# Best threshold from CD gauges of unequal slope

## Statement

A constant-threshold resist model is fitted to $n$ symmetric gauges. Gauge $i$ has the measured critical dimension (CD) $w_i$, and the CD errors are independent with equal standard deviation $u$. Let $I_i$ be the model intensity at the measured edges and $s_i>0$ the magnitude of its slope there. The linearised least-squares threshold is

$$\hat T=\frac{\sum_i I_i/s_i^2}{\sum_i 1/s_i^2},$$

and its variance, to leading order in $u$, is

$$\sigma_T^2=\frac{u^2}{4\sum_i 1/s_i^2}.$$

Three consequences are proved along with it:

1. No other weighted mean of the $I_i$ with fixed weights that sum to one has a smaller leading-order variance.
2. The CD that the fitted model assigns to gauge $i$ has the leading-order standard deviation $u\sqrt{h_i}$, where $h_i=s_i^{-2}/\sum_j s_j^{-2}$.
3. The sum of squared CD residuals has the leading-order expectation $(n-1)u^2$.

## Premises and conventions

**Image.** The intensity $J_i(x)$ of gauge $i$ is expressed in units of the clear-field intensity, so $J_i$ and the threshold $T$ are pure numbers. The coordinate $x$ is measured at wafer scale from the centre of the feature, and $J_i(-x)=J_i(x)$. Near the edge $J_i$ is twice continuously differentiable with a nonzero slope.

**Resist.** A printed edge lies where $J_i(x)=T$, with one $T$ common to all gauges. For a trench in positive resist, the resist is removed where $J_i>T$.

**Sign.** At the right-hand edge the slope is written $J_i'=-q_i s_i$. Here $q_i=+1$ for a bright feature, whose intensity falls outwards, and $q_i=-1$ for a dark one.

**Readings.** Let $T_0$ be the true threshold and $W_i$ the true CD, so that $J_i(W_i/2)=T_0$. The reading is $w_i=W_i+e_i$, where the $e_i$ are independent, have zero mean and have variance $u^2$. The measured edges are placed symmetrically at $\pm w_i/2$. Hence

$$I_i=J_i(w_i/2),\qquad s_i=|J_i'(w_i/2)| .$$

**Order.** "Leading order" means that the estimation error is expanded in the $e_i$ and its linear part is kept. A variance is then the variance of that linear part.

## Proof of the threshold formula

Let $x_i(T)$ be the right-hand edge position that the model predicts for threshold $T$. It satisfies $J_i(x_i(T))=T$. Since the slope is nonzero, the implicit function theorem gives a differentiable solution near the measured edge, with

$$x_i(I_i)=\frac{w_i}{2},\qquad \left.\frac{dx_i}{dT}\right|_{T=I_i}=\frac{1}{J_i'(w_i/2)}=-\frac{q_i}{s_i}.$$

By symmetry the left-hand edge moves by the same distance in the opposite direction, so the predicted CD is $2x_i(T)$. Its linearisation about $T=I_i$ is

$$C_i(T)=w_i+\frac{2q_i\,(I_i-T)}{s_i}.$$

The CD residual, defined as model minus reading, is therefore

$$r_i(T)=C_i(T)-w_i=\frac{2q_i\,(I_i-T)}{s_i}.$$

All readings have the same standard deviation, so least squares gives equal weight to the squared CD residuals. Because $q_i^2=1$, the quantity to minimise is

$$Q(T)=\sum_i r_i(T)^2=4\sum_i\frac{(I_i-T)^2}{s_i^2}.$$

Its derivatives are

$$Q'(T)=-8\sum_i\frac{I_i-T}{s_i^2},\qquad Q''(T)=8\sum_i\frac{1}{s_i^2}>0 .$$

The function is strictly convex, so its one stationary point is its minimum. Setting $Q'(\hat T)=0$ gives

$$\sum_i\frac{I_i}{s_i^2}=\hat T\sum_i\frac{1}{s_i^2},$$

which is the stated formula. The signs $q_i$ have dropped out, so bright and dark features enter it alike.

## Proof of the variance

Let $\bar s_i=|J_i'(W_i/2)|$ be the slope magnitude at the true edge. A CD error $e_i$ displaces the right-hand edge by $e_i/2$. Taylor expansion about the true edge gives

$$I_i-T_0=-\frac{q_i\bar s_i e_i}{2}+O(e_i^2).$$

The slope in the weight is also taken at the measured edge, and it depends on the error through $s_i^{-2}=\bar s_i^{-2}+O(e_i)$. Subtracting $T_0$ from the threshold formula gives

$$\hat T-T_0=\frac{\sum_i (I_i-T_0)/s_i^2}{\sum_i 1/s_i^2}.$$

Each term of the numerator contains the factor $I_i-T_0$, which is already of first order. The change of the weights therefore contributes at second order, and

$$\hat T-T_0=-\frac{1}{2}\,\frac{\sum_i q_i e_i/\bar s_i}{\sum_i 1/\bar s_i^2}+O(e^2).$$

The linear part has zero mean. The errors are independent, so the variances of its terms add:

$$\sigma_T^2=\frac14\,\frac{u^2\sum_i 1/\bar s_i^2}{\left(\sum_i 1/\bar s_i^2\right)^2}=\frac{u^2}{4\sum_i 1/\bar s_i^2}.$$

Replacing $\bar s_i$ by the computable $s_i$ changes this expression by terms of higher order in the errors. This gives the stated variance. Its factor 4 is the square of the factor 2 between CD and edge position.

The weights follow from the same expansion. The intensity $I_i$ has the standard deviation $s_iu/2$, so equal CD noise becomes unequal intensity noise. A gauge with a small slope turns a given CD error into a small intensity error, and it receives a large weight.

## Proof of the consequences

**Smallest variance.** Take any weighted mean $\sum_i a_iI_i$ with fixed weights and $\sum_i a_i=1$. Its error is $\sum_i a_i(I_i-T_0)$, so its leading-order variance is

$$V(a)=\frac{u^2}{4}\sum_i a_i^2s_i^2 .$$

Lagrange's identity, applied to the numbers $a_is_i$ and $1/s_i$, states

$$\left(\sum_i a_i^2s_i^2\right)\left(\sum_i\frac1{s_i^2}\right)-\left(\sum_i a_i\right)^2=\sum_{i<j}\left(\frac{a_is_i}{s_j}-\frac{a_js_j}{s_i}\right)^2\ge 0 .$$

With $\sum_i a_i=1$ this gives $V(a)\ge\sigma_T^2$. Equality requires every bracket on the right to vanish, so $a_is_i^2$ must be the same for all gauges. Together with the normalisation this means $a_i=h_i$, the weights of $\hat T$.

The plain mean has $a_i=1/n$ and the standard deviation

$$\sigma_{\rm mean}=\frac{u}{2n}\sqrt{\sum_i s_i^2}.$$

It equals $\sigma_T$ if and only if all slopes are equal.

**Fitted CDs.** Near the true threshold the CD predicted for gauge $i$ changes by $-2q_i(\hat T-T_0)/s_i$. Its standard deviation is therefore

$$\frac{2\sigma_T}{s_i}=\frac{u}{s_i\sqrt{\sum_j s_j^{-2}}}=u\sqrt{h_i}.$$

Since $\sum_i h_i=1$, the variances of the fitted CDs add up to $u^2$.

**Residuals.** Put $v_i=q_i/s_i$. Inserting the first-order forms of $I_i-T_0$ and $\hat T-T_0$ into $r_i(\hat T)$ gives

$$r_i=-e_i+v_i\,\frac{\sum_j v_je_j}{\sum_j v_j^2}.$$

The second term is the projection of the error vector onto the vector $v$. The residual vector is thus minus the part of the error vector perpendicular to $v$. The projector onto that perpendicular space has trace $n-1$. For independent errors of variance $u^2$ the expected squared length is $u^2$ times this trace, so

$$\left\langle\sum_i r_i^2\right\rangle=(n-1)\,u^2 .$$

Consequently $\hat u^2=\sum_i r_i^2/(n-1)$ estimates $u^2$ from the fit itself, without bias at leading order.

## Image of an isolated trench

The illustration needs a definite $J_i(x)$. The premises are a thin mask with a single clear slit of width $a$ (at wafer scale) in an opaque field, coherent illumination along the axis, scalar imaging at best focus, and a pupil that transmits uniformly for spatial frequencies $|f|\le \mathrm{NA}/\lambda$ and blocks all others.

The slit has the spectrum $\sin(\pi fa)/(\pi f)$. The image amplitude is the inverse Fourier integral over the pupil:

$$A(x)=\int_{-\mathrm{NA}/\lambda}^{\mathrm{NA}/\lambda}\frac{\sin(\pi fa)}{\pi f}\,e^{2\pi i fx}\,df .$$

Define $\kappa=2\pi\,\mathrm{NA}/\lambda$, $p=\kappa x$ and $b=\kappa a/2$, and substitute $f=v\,\mathrm{NA}/\lambda$. The spectrum is even in $f$, so the sine part of the exponential integrates to zero and

$$A=\frac2\pi\int_0^1\frac{\sin(bv)\cos(pv)}{v}\,dv .$$

The product formula $2\sin(bv)\cos(pv)=\sin[(p+b)v]-\sin[(p-b)v]$ and the sine integral $\mathrm{Si}(z)=\int_0^z(\sin t/t)\,dt$ give

$$A=\frac{\mathrm{Si}(p+b)-\mathrm{Si}(p-b)}{\pi},\qquad J=A^2 .$$

For $b\to\infty$ at fixed $p$ the amplitude tends to 1, which confirms the clear-field normalisation. Differentiation gives

$$\frac{dJ}{dx}=\frac{2\kappa A}{\pi}\left[\frac{\sin(p+b)}{p+b}-\frac{\sin(p-b)}{p-b}\right],$$

where the last quotient takes its limit 1 at $p=b$.

## Numerical illustration: three i-line trenches

The i-line exposure wavelength is set to 365 nm, and the numerical aperture is assumed to be 0.5. Three isolated trenches in positive resist have made-up CD readings with independent noise of standard deviation $u=$ 5 nm. All results below belong to this model system.

The image formulas, evaluated at $x=w_i/2$, give a negative slope for each trench, so $q_i=+1$.

| Slit width $a_i$ (nm) | Reading $w_i$ (nm) | $I_i$ | $s_i$ (1/nm) | Weight $h_i$ |
|---|---|---|---|---|
| 250 | 234 | 0.2964 | 0.00173 | 0.569 |
| 300 | 318 | 0.3047 | 0.00249 | 0.275 |
| 400 | 428 | 0.2949 | 0.00331 | 0.156 |

The narrowest trench has the smallest slope and hence the largest weight. The weighted sum and the variance formula give

$\hat T=$ 0.2984, with standard deviation $\sigma_T=$ 0.00327.

The plain mean of the three intensities would have the standard deviation 0.00374, which is 1.15 times as large.

The coordinate $x$ runs outwards from the trench centre in the plot of the three image intensities $J_i(x)$, with the wavelength fixed at 365 nm and the numerical aperture at 0.5. The points mark the measured right-hand edges, and the horizontal line is the fitted threshold $\hat T$. The narrowest trench has the flattest curve at its edge, so a given CD error changes its intensity $I_i$ least.

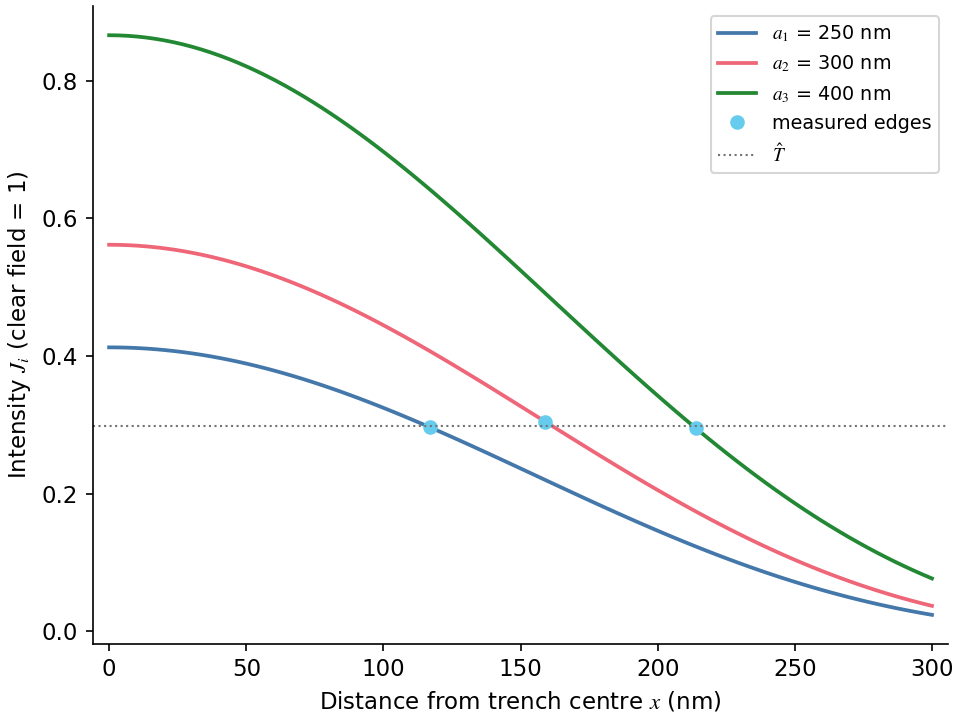

The next table lists the residuals $r_i$ and the linearised CDs $w_i+r_i$. Beside them stand the CDs found by solving $J_i(x)=\hat T$ numerically without linearisation, and the standard deviations $u\sqrt{h_i}$ of the fitted CDs.

| Slit width (nm) | $r_i$ (nm) | Linearised CD (nm) | CD from $J_i=\hat T$ (nm) | $u\sqrt{h_i}$ (nm) |
|---|---|---|---|---|
| 250 | -2.33 | 231.67 | 231.67 | 3.77 |
| 300 | 4.99 | 322.99 | 322.99 | 2.62 |
| 400 | -2.17 | 425.83 | 425.84 | 1.97 |

With $n-1=2$, the residuals give the noise estimate $\hat u=$ 4.18 nm. The fitted threshold for these trenches is 0.2984 ± 0.0033 in units of the clear-field intensity, where the uncertainty is one standard deviation.